# Responsivity of a waveguide photodetector with competing loss

A waveguide photodetector turns guided light into current along its length. Part of the light is absorbed where it creates collectable carriers, and part is lost in contacts and other layers. Both processes draw on the same guided power. This page derives

$$
R=\frac{q\lambda}{hc}\,\eta_c\,\frac{\Gamma\alpha}{\Gamma\alpha+\alpha_p}\left[1-e^{-(\Gamma\alpha+\alpha_p)L}\right],
$$

where $R$ is the photocurrent divided by the incident optical power.

## 1. Premises and conventions

**Geometry.** The detector section is uniform along $z$ and extends from $z=0$ to $z=L$. Its cross-section contains an absorber region $A$ and other regions $B$. All media are non-magnetic, isotropic and linear, so the absorption does not depend on the optical power.

**Fields.** Physical fields are the real parts of complex fields with time factor $e^{-i\omega t}$, and amplitudes are peak values. The relative permittivity is $\varepsilon=\varepsilon'+i\varepsilon''$, with $\varepsilon''\ge 0$ for absorption. The vacuum wavelength is $\lambda$, and $k_0=\omega/c=2\pi/\lambda$.

**One forward mode.** The light that can create photocurrent travels in one guided mode towards $+z$. Light that reaches $z=L$ leaves without reflection.

**Coupling.** The power incident at the chosen reference plane is $P_\text{in}$. The mode carries $P(0)=\eta_cP_\text{in}$ just inside the detector section. Reflection and mode mismatch at the entrance are therefore contained in $\eta_c$, and light that misses the mode creates no photocurrent.

**Carriers.** Each photon absorbed in $A$ creates one electron–hole pair. Every such pair is separated and collected, without recombination or multiplication. Absorption in $B$ gives no photocurrent.

**Current.** The illumination is steady. The photocurrent $I_\text{ph}$ is the current under illumination minus the dark current, and $q>0$ is the elementary charge.

## 2. Where the guided power goes

Maxwell's equations for the complex fields are

$$
\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad
\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E .
$$

Insert them into the vector identity for the divergence of a cross product:

$$
\nabla\cdot(\mathbf E\times\mathbf H^*)
=\mathbf H^*\cdot(\nabla\times\mathbf E)-\mathbf E\cdot(\nabla\times\mathbf H^*)
=i\omega\mu_0|\mathbf H|^2-i\omega\varepsilon_0\varepsilon^*|\mathbf E|^2 .
$$

The first term on the right is imaginary. The real part of $-i\varepsilon^*=-i\varepsilon'-\varepsilon''$ is $-\varepsilon''$. With the time-averaged energy flux $\mathbf S=\tfrac12\operatorname{Re}(\mathbf E\times\mathbf H^*)$, this gives

$$
\nabla\cdot\mathbf S=-\tfrac12\,\omega\varepsilon_0\varepsilon''|\mathbf E|^2 .
$$

Now integrate over the cross-section. The normal component of $\mathbf S$ is continuous at material interfaces, because the tangential electric and magnetic fields are continuous there. The flux through a distant side boundary vanishes, because the guided mode decays in the transverse directions. What remains is

$$
\frac{dP}{dz}=-\tfrac12\,\omega\varepsilon_0\int\varepsilon''|\mathbf E|^2\,dA,
\qquad
P=\tfrac12\int\operatorname{Re}(\mathbf E\times\mathbf H^*)\cdot\hat{\mathbf z}\,dA .
$$

The integral of $\varepsilon''|\mathbf E|^2$ splits into a part from $A$, which is useful, and a part from $B$, which is parasitic.

## 3. Defining the two modal coefficients

### Bulk absorption coefficient

Let the absorber have the complex refractive index $n+i\kappa$. A plane wave in the bulk absorber has a field proportional to $e^{i(n+i\kappa)k_0z}$, so its intensity falls as $e^{-2\kappa k_0z}$. Hence $\alpha=2\kappa k_0$. Since $\varepsilon=(n+i\kappa)^2$, the imaginary part is $\varepsilon''=2n\kappa$, and therefore

$$
\omega\varepsilon''=nc\,\alpha\qquad\text{in }A .
$$

### Confinement factor

The power absorbed in $A$ per unit length is written as $\Gamma\alpha P$. Equating this to the contribution of $A$ in the power balance gives

$$
\Gamma=\frac{\varepsilon_0nc\displaystyle\int_A|\mathbf E|^2\,dA}
{\displaystyle\int\operatorname{Re}(\mathbf E\times\mathbf H^*)\cdot\hat{\mathbf z}\,dA}.
$$

### Parasitic coefficient

The power absorbed in $B$ per unit length is written as $\alpha_pP$, which gives

$$
\alpha_p=\frac{\omega\varepsilon_0\displaystyle\int_B\varepsilon''|\mathbf E|^2\,dA}
{\displaystyle\int\operatorname{Re}(\mathbf E\times\mathbf H^*)\cdot\hat{\mathbf z}\,dA}.
$$

Thus $\alpha_p$ is already a property of the mode: the overlap with the lossy regions is inside it. It must not be multiplied by a confinement factor again. The bulk coefficient $\alpha$, by contrast, needs the factor $\Gamma$.

### Why both coefficients are constant along the guide

In a uniform guide the mode has the form $\mathbf E=\mathbf e(x,y)e^{i\beta z}$, $\mathbf H=\mathbf h(x,y)e^{i\beta z}$ with complex $\beta$. Every product of two field amplitudes in the ratios above carries the same factor $e^{-2\operatorname{Im}(\beta)z}$, which cancels. So $\Gamma$ and $\alpha_p$ do not depend on $z$, and

$$
2\operatorname{Im}\beta=\Gamma\alpha+\alpha_p .
$$

### A check with a solvable guide

Take two perfect mirrors with spacing $d$ and fill the gap with the absorber, so that $\alpha_p=0$. The lowest mode polarised along the mirrors has $E_y\propto\sin(\pi x/d)\,e^{i\beta z}$ and

$$
\beta^2=(n+i\kappa)^2k_0^2-(\pi/d)^2 .
$$

The curl equation gives $H_x=-\beta E_y/(\omega\mu_0)$. The flux integrand is then $\operatorname{Re}(\beta)|E_y|^2/(\omega\mu_0)$, and the definition yields

$$
\Gamma=\frac{nk_0}{\operatorname{Re}\beta},\qquad
\Gamma\alpha=\frac{2n\kappa k_0^2}{\operatorname{Re}\beta}.
$$

Independently, the imaginary part of the equation for $\beta^2$ is $2\operatorname{Re}(\beta)\operatorname{Im}(\beta)=2n\kappa k_0^2$. It gives the same value for $2\operatorname{Im}\beta$, which confirms the definition.

The example also shows that $\Gamma$ is not a power fraction. For $\kappa\to0$ and a propagating mode, $\beta<nk_0$, so $\Gamma>1$.

## 4. Power along the detector

With the two coefficients, the power balance becomes

$$
\frac{dP}{dz}=-(\Gamma\alpha+\alpha_p)P,\qquad P(0)=\eta_cP_\text{in}.
$$

Define the total modal coefficient $\alpha_t=\Gamma\alpha+\alpha_p$. Separating variables and integrating from the entrance gives

$$
P(z)=\eta_cP_\text{in}\,e^{-\alpha_tz}.
$$

Parasitic loss therefore lowers the useful absorption by weakening the light that reaches the rest of the absorber.

## 5. Useful absorbed power

A slice of length $dz$ absorbs the useful power $\Gamma\alpha P(z)\,dz$. Adding all slices gives

$$
P_u=\int_0^L\Gamma\alpha P(z)\,dz
=\eta_cP_\text{in}\,\Gamma\alpha\int_0^Le^{-\alpha_tz}\,dz
=\eta_cP_\text{in}\,\frac{\Gamma\alpha}{\alpha_t}\left(1-e^{-\alpha_tL}\right).
$$

The same integral with $\alpha_p$ in place of the prefactor $\Gamma\alpha$ gives the parasitic power:

$$
P_p=\eta_cP_\text{in}\,\frac{\alpha_p}{\alpha_t}\left(1-e^{-\alpha_tL}\right).
$$

The power leaving at the far end is $P(L)=\eta_cP_\text{in}e^{-\alpha_tL}$. Since $\Gamma\alpha+\alpha_p=\alpha_t$, the three parts add up to the coupled power:

$$
P_u+P_p+P(L)=\eta_cP_\text{in}.
$$

The two factors in $P_u$ now have a clear meaning. The bracket is the fraction of the coupled power removed from the mode by the end of the detector. The ratio $\Gamma\alpha/\alpha_t$ is the useful share of that removed power, and it is the same in every slice.

## 6. From absorbed power to current

A photon of vacuum wavelength $\lambda$ has energy $hc/\lambda$, so the rate of useful absorption is

$$
\dot N=\frac{P_u}{hc/\lambda}=\frac{\lambda P_u}{hc}.
$$

Each absorption creates one pair. The electron is collected at one contact and the hole at the other. In the steady state, the external circuit must carry one elementary charge per pair to keep the charge on the contacts constant. The pair thus contributes $q$, not $2q$, and

$$
I_\text{ph}=q\dot N=\frac{q\lambda}{hc}P_u .
$$

Insert $P_u$ and divide by $P_\text{in}$:

$$
\boxed{
R=\frac{I_\text{ph}}{P_\text{in}}
=\frac{q\lambda}{hc}\,\eta_c\,
\frac{\Gamma\alpha}{\Gamma\alpha+\alpha_p}
\left[1-e^{-(\Gamma\alpha+\alpha_p)L}\right]
}
$$

The first factor has the unit A/W. The other factors are pure numbers. The result holds under the premises of section 1.

## 7. What the formula says about length and loss

Write $R_0=q\lambda/(hc)$ for the responsivity at one collected pair per incident photon.

**Short detector.** Expanding the exponential for $\alpha_tL\ll1$ gives

$$
R=R_0\eta_c\Gamma\alpha L\left[1-\tfrac12(\Gamma\alpha+\alpha_p)L+\dots\right].
$$

Parasitic loss is absent from the leading term and enters in the next one.

**Long detector.** For $L\to\infty$ the exponential vanishes, and the responsivity approaches

$$
R_\infty=R_0\eta_c\frac{\Gamma\alpha}{\Gamma\alpha+\alpha_p}.
$$

Extra length cannot recover the parasitic share.

**Return on added length.** Differentiation gives

$$
\frac{dR}{dL}=R_0\eta_c\Gamma\alpha\,e^{-(\Gamma\alpha+\alpha_p)L}>0 .
$$

A longer detector has a higher responsivity, but each added piece contributes less than the one before it. To reach a fraction $f$ of $R_\infty$, set the bracket in the result equal to $f$:

$$
L_f=-\frac{\ln(1-f)}{\Gamma\alpha+\alpha_p}.
$$

At fixed $\Gamma\alpha$, a larger $\alpha_p$ shortens $L_f$ and also lowers $R_\infty$. Early saturation with length is thus no proof of efficient useful absorption.

**Two tempting shortcuts.** The integral in section 5 contains the factor $e^{-\alpha_pz}$. For $\alpha_p>0$ and $0<z<L$, this factor lies between $e^{-\alpha_pL}$ and 1. Therefore

$$
R_0\eta_c\left(1-e^{-\Gamma\alpha L}\right)e^{-\alpha_pL}
<R<
R_0\eta_c\left(1-e^{-\Gamma\alpha L}\right).
$$

The left side charges all useful absorption with the parasitic loss of the full length, so it is too low. The right side ignores parasitic loss, so it is too high.

## 8. Numerical illustration: absorber bonded on a nitride guide

Consider a model detector with an InGaAs-type absorber layer bonded on a silicon nitride guide, operated at 1550 nm. Its length is 50 µm and the incident power is 0.1 mW. The following parameters are assumed, so the results belong to the model and not to a measured material:

| Assumed parameter | Value |
|---|---|
| Coupling efficiency $\eta_c$ | 0.8 |
| Confinement factor $\Gamma$ | 0.05 |
| Bulk useful absorption $\alpha$ | 8000 cm⁻¹ |
| Modal parasitic coefficient $\alpha_p$ | 40 cm⁻¹ |

**Step 1: modal coefficients.** The useful modal coefficient is $\Gamma\alpha$ = 400 cm⁻¹. Adding the parasitic coefficient gives $\alpha_t$ = 440 cm⁻¹, and hence $\alpha_tL$ = 2.20.

**Step 2: factors of the result.** The photon factor is $R_0$ = 1.25 A/W. The useful share is $\Gamma\alpha/\alpha_t$ = 0.909, and the removed fraction is $1-e^{-\alpha_tL}$ = 0.889.

**Step 3: responsivity and current.** Multiplying these factors by $\eta_c$ gives

$R$ = **0.808 A/W**,

and the photocurrent is $I_\text{ph}=RP_\text{in}$ = 0.0808 mA.

The incident power divides as follows:

| Destination | Fraction of $P_\text{in}$ |
|---|---|
| Not coupled into the mode | 0.200 |
| Useful absorption | 0.647 |
| Parasitic absorption | 0.0647 |
| Transmitted past $z=L$ | 0.0886 |

**Step 4: room for improvement.** With the same $\eta_c$ and $\Gamma\alpha$ but $\alpha_p=0$, the responsivity at this length would be 0.865 A/W. With the parasitic loss kept, the long-detector limit is $R_\infty$ = 0.909 A/W. Reaching a fraction 0.95 of that limit takes a length of 68.1 µm, which is longer than the model detector.

The responsivity curves nearly coincide for short detectors and then separate, and a larger parasitic coefficient makes the responsivity level off earlier and at a lower value. Plotted is $R$ against the length $L$ for $\alpha_p=0$, for the model value of 40 cm⁻¹ and for 200 cm⁻¹, with $\eta_c$ = 0.8, $\Gamma\alpha$ = 400 cm⁻¹ and a wavelength of 1550 nm held fixed.

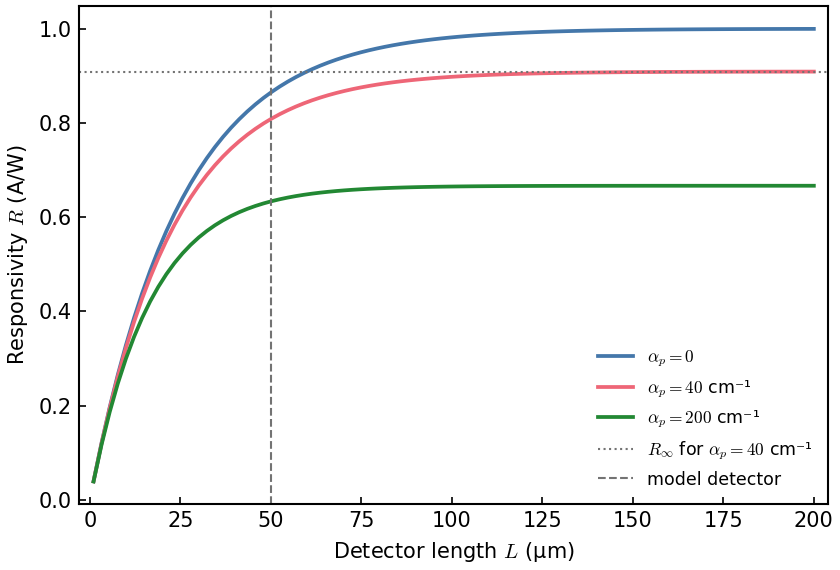

